# How do I derive the Dirac $1s_{1/2}$ spinor, and how much smaller is it than the Schrödinger orbital?

**Question**

I want to obtain the ground state of the Dirac equation for a hydrogen-like ion in closed form, without going through confluent hypergeometric functions. I am after the energy, both radial components with their normalisation, the probability carried by the small component, and the moments $\langle r^k\rangle$.

One point puzzles me. If the Dirac solution decays with the same factor $e^{-Zr/a_0}$ as the Schrödinger solution, where does a relativistic contraction come from? And how large is it for the mean radius of $\mathrm{W}^{73+}$?

**Answer**

The contraction comes from the power of $r$ in front of the exponential. That power, the decay constant, the energy and the ratio of the two components all follow from four algebraic equations.

## 1. Premises and conventions

Take one electron of mass $m$ in the static field of an infinitely heavy point charge $Ze$, with no coupling to the quantised radiation field. In SI units,

$$V(r)=-\frac{Ze^2}{4\pi\varepsilon_0 r}=-\frac{\zeta\hbar c}{r},\qquad \zeta\equiv Z\alpha ,$$

where $\alpha$ is the fine-structure constant. The Bohr radius is $a_0=\hbar/(\alpha mc)$. Assume $0<\zeta<1$ and define

$$\gamma\equiv\sqrt{1-\zeta^2},\qquad 0<\gamma<1 .$$

The energy $E$ includes the rest energy. In the Dirac representation, where $\beta=\mathrm{diag}(1,1,-1,-1)$, the stationary equation for the upper and lower two-spinors $\psi_A$ and $\psi_B$ reads

$$\begin{aligned}
c\,\boldsymbol\sigma\cdot\mathbf p\;\psi_B&=(E-V-mc^2)\,\psi_A,\\
c\,\boldsymbol\sigma\cdot\mathbf p\;\psi_A&=(E-V+mc^2)\,\psi_B ,
\end{aligned}\tag{1}$$

with the Pauli matrices $\boldsymbol\sigma$ and $\mathbf p=-i\hbar\nabla$.

A bound state is required to be normalisable and to have a finite expectation value of $V$. The second requirement serves as the boundary condition at the origin.

## 2. Separating the angles

Let $\chi$ be a constant two-spinor with $\chi^\dagger\chi=1$, and write $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$. Define the real radial functions $G$ (large component) and $F$ (small component) by

$$\psi_A=\frac{G(r)}{\sqrt{4\pi}\,r}\,\chi,\qquad 
\psi_B=-i\,\frac{F(r)}{\sqrt{4\pi}\,r}\,\sigma_r\chi .\tag{2}$$

The factor $-i$ is a convention that fixes the sign of $F$.

The upper spinor has orbital angular momentum $l=0$ and therefore $j=1/2$. The operator $\sigma_r$ is a rotational scalar of odd parity, so the lower spinor has the same $j$ and has $l=1$. The Dirac quantum number $\kappa$ is defined by $(\boldsymbol\sigma\cdot\mathbf L+\hbar)\psi_A=-\kappa\hbar\,\psi_A$. Since $\mathbf L\psi_A=0$, the form (2) describes an $s_{1/2}$ state with $\kappa=-1$.

Because $\sigma_r^2=1$, integration over angles turns the normalisation condition into

$$\int_0^\infty (G^2+F^2)\,dr=1 .\tag{3}$$

For radial functions $g$ and $f$, the relation $\nabla g=g'\hat{\mathbf r}$ and the product rule $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ give

$$\boldsymbol\sigma\cdot\nabla\,(g\chi)=g'\,\sigma_r\chi ,$$

$$\boldsymbol\sigma\cdot\nabla\,(f\sigma_r\chi)=\big[\nabla\cdot(f\hat{\mathbf r})+i\boldsymbol\sigma\cdot\nabla\times(f\hat{\mathbf r})\big]\chi=\Big(f'+\frac{2f}{r}\Big)\chi .$$

The curl vanishes because $f\hat{\mathbf r}$ is the gradient of a radial function.

Now insert (2) into (1), with $g=G/r$ and $f=F/r$. Then $g'=(G'-G/r)/r$ and $f'+2f/r=(F'+F/r)/r$. The spinors $\chi$ and $\sigma_r\chi$ drop out, leaving

$$\begin{aligned}
\hbar c\Big(G'-\frac Gr\Big)&=(E-V+mc^2)\,F,\\
\hbar c\Big(F'+\frac Fr\Big)&=-(E-V-mc^2)\,G .
\end{aligned}$$

In the dimensionless variables $x=mcr/\hbar$ and $\varepsilon=E/mc^2$, these become

$$\begin{aligned}
\frac{dG}{dx}-\frac Gx&=\Big(\varepsilon+1+\frac\zeta x\Big)F,\\
\frac{dF}{dx}+\frac Fx&=-\Big(\varepsilon-1+\frac\zeta x\Big)G .
\end{aligned}\tag{4}$$

## 3. Solving the radial equations

The coefficients in (4) contain a constant and a term in $1/x$. Differentiating $x^se^{-\lambda x}$ multiplies it by $s/x-\lambda$, which has the same structure. This motivates the trial solution

$$G\propto x^s e^{-\lambda x},\qquad F=\eta\,G ,$$

with constants $s$, $\lambda$ and $\eta$. The radial quantum number $n_r$ is the degree of the polynomial that multiplies $x^se^{-\lambda x}$, so this is the case $n_r=0$.

Substituting into (4) and dividing by $G$ gives

$$\frac{s-1}{x}-\lambda=\eta(1+\varepsilon)+\frac{\eta\zeta}{x},\qquad
\frac{\eta(s+1)}{x}-\eta\lambda=(1-\varepsilon)-\frac{\zeta}{x}.$$

These hold for all $x>0$ if and only if the $1/x$ terms and the constant terms match separately:

$$s-1=\eta\zeta,\qquad \eta(s+1)=-\zeta ,\tag{5}$$

$$-\lambda=\eta(1+\varepsilon),\qquad -\eta\lambda=1-\varepsilon .\tag{6}$$

**The power.** Multiply the first equation of (5) by $s+1$ and use the second. This gives $s^2-1=-\zeta^2$, so $s=\pm\gamma$. Near the origin the integrand of $\langle V\rangle$ behaves as $x^{2s-1}$, which is integrable for $s>0$ and not otherwise. The boundary condition therefore selects $s=\gamma$.

**The ratio of the components.** The two equations (5) now give

$$\boxed{\;\frac FG=\eta=-\frac{1-\gamma}{Z\alpha}=-\frac{Z\alpha}{1+\gamma}\;}\tag{7}$$

The two forms agree because $(1-\gamma)(1+\gamma)=\zeta^2$. Their product yields

$$\eta^2=\frac{1-\gamma}{1+\gamma},\qquad 1+\eta^2=\frac{2}{1+\gamma}.\tag{8}$$

**The energy.** Multiply the first equation of (6) by $\eta$ and compare it with the second. The result is $\eta^2(1+\varepsilon)=1-\varepsilon$. With (8), $\varepsilon=(1-\eta^2)/(1+\eta^2)=\gamma$, that is,

$$\boxed{\;E=mc^2\gamma=mc^2\sqrt{1-(Z\alpha)^2}\;}\tag{9}$$

**The decay constant.** The first equation of (6) and the second form of (7) give $\lambda=-\eta(1+\gamma)=\zeta$. This is positive, so the solution is normalisable. In the original variable,

$$\lambda x=\frac{Z\alpha\,mc}{\hbar}\,r=\frac{Zr}{a_0}.$$

The speed of light has cancelled from the exponential. All four conditions (5) and (6) are satisfied, so the trial function solves (4).

**Identification as the ground state.** Under the premises of section 1, the bound levels obey the Sommerfeld fine-structure formula

$$E_{n_r\kappa}=mc^2\left[1+\frac{\zeta^2}{\big(n_r+\sqrt{\kappa^2-\zeta^2}\big)^2}\right]^{-1/2},$$

with integers $n_r\ge0$ and $|\kappa|\ge1$. This expression increases with both $n_r$ and $|\kappa|$. Its smallest value is $mc^2(1+\zeta^2/\gamma^2)^{-1/2}=mc^2\gamma$, which is (9). The solution is thus the $1s_{1/2}$ ground state.

## 4. The normalised spinor

Introduce $u=2Zr/a_0$ and write $G=Nu^\gamma e^{-u/2}$. Euler's integral $\int_0^\infty u^{p}e^{-u}\,du=\Gamma(p+1)$, valid for $p>-1$, together with (8) turns (3) into

$$1=N^2\,\frac{2}{1+\gamma}\,\frac{a_0}{2Z}\,\Gamma(2\gamma+1).$$

Choosing $N>0$,

$$\boxed{\;G(r)=\sqrt{\frac{Z\,(1+\gamma)}{a_0\,\Gamma(2\gamma+1)}}\;\Big(\frac{2Zr}{a_0}\Big)^{\gamma}e^{-Zr/a_0}\;}\tag{10}$$

For the projection $m_j=+1/2$, take $\chi=(1,0)^T$. In spherical coordinates $\sigma_r\chi=(\cos\theta,\ \sin\theta\,e^{i\phi})^T$, and (2) with (7) gives

$$\psi_{+1/2}=\frac{G(r)}{\sqrt{4\pi}\,r}
\begin{pmatrix}1\\ 0\\ i\,\dfrac{1-\gamma}{Z\alpha}\cos\theta\\ i\,\dfrac{1-\gamma}{Z\alpha}\sin\theta\,e^{i\phi}\end{pmatrix}.$$

The choice $\chi=(0,1)^T$ gives the state with $m_j=-1/2$, which has the same energy and the same radial functions.

## 5. Small-component weight and radial moments

Since $F/G$ is constant, the probability carried by the small component follows from (3) and (8) without further integration:

$$\boxed{\;w=\int_0^\infty F^2\,dr=\frac{\eta^2}{1+\eta^2}=\frac{1-\gamma}{2}\;}\tag{11}$$

The radial probability density is

$$D(r)=G^2+F^2=\frac{2Z}{a_0}\,\frac{u^{2\gamma}e^{-u}}{\Gamma(2\gamma+1)} .\tag{12}$$

Multiply it by $r^k=(a_0/2Z)^ku^k$ and apply Euler's integral with $p=2\gamma+k$:

$$\boxed{\;\langle r^k\rangle=\Big(\frac{a_0}{2Z}\Big)^{k}\,\frac{\Gamma(2\gamma+1+k)}{\Gamma(2\gamma+1)},\qquad k>-(2\gamma+1)\;}\tag{13}$$

For $k\le-(2\gamma+1)$ the integral diverges at the origin. The recurrence $\Gamma(p+1)=p\,\Gamma(p)$ reduces the cases $k=\pm1$ to

$$\langle r\rangle=\frac{(2\gamma+1)\,a_0}{2Z},\qquad \Big\langle\frac1r\Big\rangle=\frac{Z}{\gamma a_0}.\tag{14}$$

The Hellmann–Feynman theorem, applied to the normalised eigenstate as a function of $m$ and $\zeta$, checks both (11) and (14).

- The mass enters the Hamiltonian through $\beta mc^2$, so $\langle\beta\rangle=c^{-2}\,\partial E/\partial m=\gamma$. Directly, $\langle\beta\rangle=(1-w)-w$, which equals $\gamma$ by (11).
- The potential is linear in $\zeta$, so $\langle V\rangle=\zeta\,\partial E/\partial\zeta=-mc^2\zeta^2/\gamma$. Directly, (14) gives $\langle V\rangle=-\zeta\hbar c\,Z/(\gamma a_0)=-mc^2\zeta^2/\gamma$.

## 6. Where the contraction comes from

Let $c\to\infty$ at fixed $Z$ and $a_0$. Then $\zeta\to0$, $\gamma\to1$ and $F\to0$, and (10) becomes the Schrödinger radial function $2(Z/a_0)^{3/2}\,r\,e^{-Zr/a_0}$. Its binding energy is $mc^2\zeta^2/2$, and its density and mean radius are

$$D_{\rm S}(r)=\frac{2Z}{a_0}\,\frac{u^2e^{-u}}{2},\qquad \langle r\rangle_{\rm S}=\frac{3a_0}{2Z}.$$

The exponential cancels in the ratio of the two densities:

$$\frac{D}{D_{\rm S}}=\frac{2}{\Gamma(2\gamma+1)}\,u^{-2(1-\gamma)} .$$

Because $\gamma<1$, this ratio falls monotonically from infinity to zero. It passes through 1 at the single radius

$$r_\times=\frac{a_0}{2Z}\left[\frac{2}{\Gamma(2\gamma+1)}\right]^{1/[2(1-\gamma)]}.\tag{15}$$

The Dirac density exceeds the Schrödinger density inside $r_\times$ and lies below it outside. Setting the derivative of (12) to zero gives $u=2\gamma$, so the maximum moves inward from $a_0/Z$ to $\gamma a_0/Z$. The large and small components have the same radial shape, so each of them, normalised separately, has the mean radius (14).

Lowering the power of $u$ in the density from $2$ to $2\gamma$ moves probability inward, as the plot of $D$ and $D_{\rm S}$ shows for $\mathrm{W}^{73+}$ with a point nucleus ($Z$ = 74, $\gamma$ = 0.8417). Although both densities contain the same exponential, the Dirac density rises faster near the origin, peaks at a smaller radius and stays below the Schrödinger density beyond $r_\times$ = 0.843 pm. The lowest curve is the part $F^2$ carried by the small component, which is 7.92 % of $D$ at every radius.

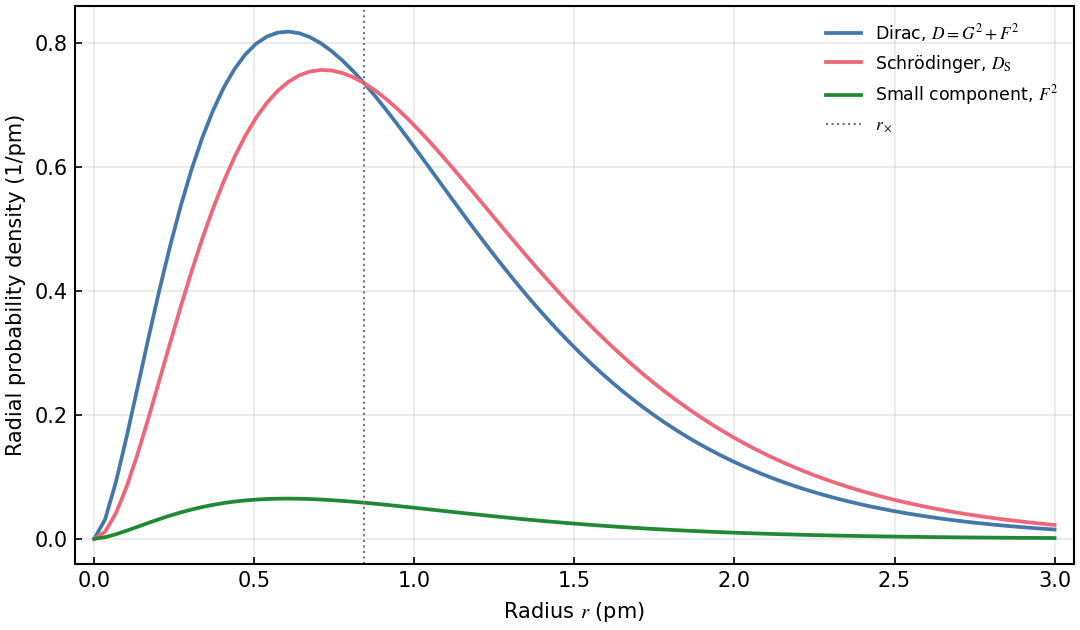

The relative contraction of the mean radius is

$$\delta\equiv1-\frac{\langle r\rangle}{\langle r\rangle_{\rm S}}=\frac{2(1-\gamma)}{3}=\frac43\,w=\frac{2\,(Z\alpha)^2}{3(1+\gamma)} .\tag{16}$$

The last form shows that the leading term for small $Z\alpha$ is $(Z\alpha)^2/3$, and that $\delta$ is larger than this term throughout $0<Z\alpha<1$.

## 7. Numbers for $\mathrm{W}^{73+}$

Model the ion by the premises of section 1, with nuclear charge number $Z$ = 74. Then $Z\alpha$ = 0.5400, which satisfies $Z\alpha<1$, and $\gamma$ = 0.8417. By (7) the ratio $F/G$ is −0.2932, and by (11) the small component carries 7.92 % of the probability.

| Quantity | Schrödinger | Dirac |
|---|---|---|
| Binding energy (keV) | 74.50 | 80.91 |
| Radius of maximum radial density (pm) | 0.7151 | 0.6019 |
| Mean radius (pm) | 1.0727 | 0.9594 |

The Dirac binding energy in the table is $mc^2(1-\gamma)$. By (15), the two radial densities cross at 0.843 pm.

The ratio of the mean radii is $(2\gamma+1)/3$ = 0.8944. In this point-nucleus model, the Dirac mean radius of $\mathrm{W}^{73+}$ is therefore **10.6 % smaller** than the Schrödinger value, compared with 9.72 % from the leading term $(Z\alpha)^2/3$.